## Electron mass carried by separating atoms

Take H$_2$ in its electronic ground state at large separation $R$. By what fraction do the electrons raise the mass for relative nuclear motion, and how does this fraction respond when

- (a) both nuclei are made heavier by a factor $\lambda$,
- (b) one nucleus is made heavier by the factor $\lambda$,
- (c) one electron is removed,
- (d) $R$ is reduced towards zero?

The factor is an assumed $\lambda=$ 2, at unchanged nuclear charge.

### The result to be used

Let $m$ be the electron mass, $M_A$ and $M_B$ the nuclear masses, and $\mu=M_AM_B/(M_A+M_B)$. Total translation is removed, and electron positions are measured from the nuclear centre of mass along space-fixed axes. The electronic state $|0\rangle$ is isolated: the states coupled to it lie at energies $E_k-E_0$ that are large compared with the nuclear kinetic energies. Masses are kept to first order in $m/M_{A,B}$.

For relative momentum $P$ along a direction $q$, the leading coupling to state $k$ is $-(i\hbar/\mu)\langle k|\partial_q 0\rangle P$. Second-order perturbation theory lowers the energy by $P^2\Delta\mu_q/2\mu^2$, where

$$\Delta\mu_q=2\hbar^2\sum_{k\neq0}\frac{|\langle k|\partial_q0\rangle|^2}{E_k-E_0}.$$

Thus $1/\mu_{\rm eff}=1/\mu-\Delta\mu_q/\mu^2$, which to first order means $\mu_{\rm eff}=\mu+\Delta\mu_q$. Taking $q$ along the axis gives the vibrational mass; taking it across the axis gives the rotational mass.

At large $R$ the overlap of the atoms vanishes, and $N_A$ and $N_B$ electrons follow their own nuclei. A relative displacement $dq$ moves nucleus $A$ by $w_A\,dq$ and nucleus $B$ by $-w_B\,dq$, with

$$w_A=\frac{M_B}{M_A+M_B},\qquad w_B=\frac{M_A}{M_A+M_B}.$$

Hence $\partial_q|0\rangle=-(i/\hbar)(w_AP_A-w_BP_B)|0\rangle$, where $P_A$ and $P_B$ are the electronic momenta on the two atoms along $q$. For either atom, with $X$ the sum of its electron coordinates along $q$, the relation $[H,X]=-i\hbar P/m$ gives the Thomas–Reiche–Kuhn sum rule in the form

$$2\sum_{k\neq0}\frac{|\langle k|P|0\rangle|^2}{E_k-E_0}=\frac{im}{\hbar}\langle0|[P,X]|0\rangle=Nm.$$

The two atoms contribute separately, so in both directions

$$\Delta\mu=w_A^2N_Am+w_B^2N_Bm .$$

This is the first-order change of $\mu$ when $M_A\to M_A+N_Am$ and $M_B\to M_B+N_Bm$. The effective masses are those of the atoms. Since $\mu=w_AM_A=w_BM_B$, the fractional increase is

$$\delta=\frac{\Delta\mu}{\mu}=w_A\frac{N_Am}{M_A}+w_B\frac{N_Bm}{M_B}.$$

It is an average of the fractional increases of the two atoms, with weights that sum to one.

### Prediction by reasoning

**(a)** The electrons add the same mass to heavier nuclei, so $\delta$ falls as $1/\lambda$.

**(b)** The average now lies between $m/M$ and $m/\lambda M$, where $M$ is the proton mass. Therefore $\delta$ falls, but by less than in (a). The increment $\Delta\mu$ itself rises, because $w_A^2+w_B^2$ has its minimum at equal masses.

**(c)** In H$_2^+$ the electron is shared equally by the protons. Inversion symmetry forbids relative motion from coupling the nearly degenerate gerade and ungerade states. Each proton carries $m/2$, and $\delta$ is halved.

**(d)** The united atom is spherical, so turning the axis no longer drags the electrons. The rotational increment must vanish.

### Calculation

For H$_2$, $w_A=w_B=1/2$, hence $\Delta\mu=m/2$ and $\delta=m/M$. Change (a) leaves $\Delta\mu$ alone and gives $\delta=m/\lambda M$. Change (b) gives

$$\Delta\mu=m\,\frac{1+\lambda^2}{(1+\lambda)^2},\qquad
\delta=\frac mM\,\frac{1+\lambda^2}{\lambda(1+\lambda)} .$$

In (c) the two halves of the electron density give $\Delta\mu=\tfrac12(w_A^2+w_B^2)m=m/4$ and $\delta=m/2M$.

| System | $\Delta\mu/m$ | $\delta$ | Change of $\delta$ from H$_2$ (%) |
|---|---|---|---|
| H$_2$ | 0.500 | 5.45 × 10⁻⁴ | – |
| (a) both nuclei heavier | 0.500 | 2.72 × 10⁻⁴ | −50 |
| (b) one nucleus heavier | 0.556 | 4.54 × 10⁻⁴ | −16.7 |
| (c) H$_2^+$ | 0.250 | 2.72 × 10⁻⁴ | −50 |

At fixed $R$ and angular momentum, the centrifugal energy lies below its bare-nuclear value by the fraction $\delta$, to first order.

The response in (b) is not monotonic. Setting $d\delta/d\lambda=0$ gives $\lambda^2-2\lambda-1=0$, so $\delta$ is smallest at $\lambda=1+\sqrt2$, where it is 17.2 % below the H$_2$ value. As $\lambda\to\infty$ it returns to $m/M$: the heavy atom stands still, and the light atom moves with mass $M+m$.

The fractional increase $\delta$, divided by its H$_2$ value $m/M$, is plotted against $\lambda$ for changes (a) and (b), at large $R$ and unchanged nuclear charge. With both nuclei heavier it falls steadily towards zero, whereas with one nucleus heavier it passes through a shallow minimum at $\lambda=1+\sqrt2$ and climbs back towards the H$_2$ value.

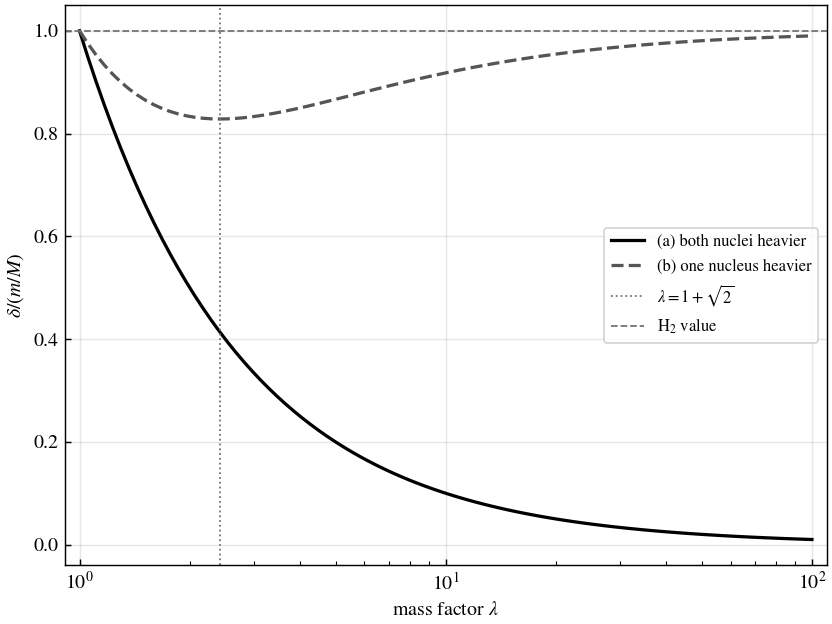

For (d), rotation of the axis gives $\partial_q|0\rangle=-(i/\hbar R)L_\perp|0\rangle$, where $L_\perp$ is the electronic angular momentum about the rotation axis. Therefore

$$\Delta\mu_{\rm rot}=\frac{2}{R^2}\sum_{k\neq0}\frac{|\langle k|L_\perp|0\rangle|^2}{E_k-E_0}
\le\frac{2\,\|L_\perp|0\rangle\|^2}{R^2\,\Delta},$$

with $\Delta$ the smallest excitation energy reached by $L_\perp$. About the midpoint of equal nuclei, the first non-spherical term of the nuclear attraction is a quadrupole proportional to $R^2/r^3$. The response it forces behaves as $R^2/r$ near the centre, which is square-integrable, so $\|L_\perp|0\rangle\|^2$ is of order $R^4$. Since $\Delta$ stays finite in the united atom, $\Delta\mu_{\rm rot}$ vanishes at least as fast as $R^2$. The rotational reduced mass thus falls by $m/2$ in all, from the atomic value $(M+m)/2$ at large $R$ to the nuclear value $M/2$.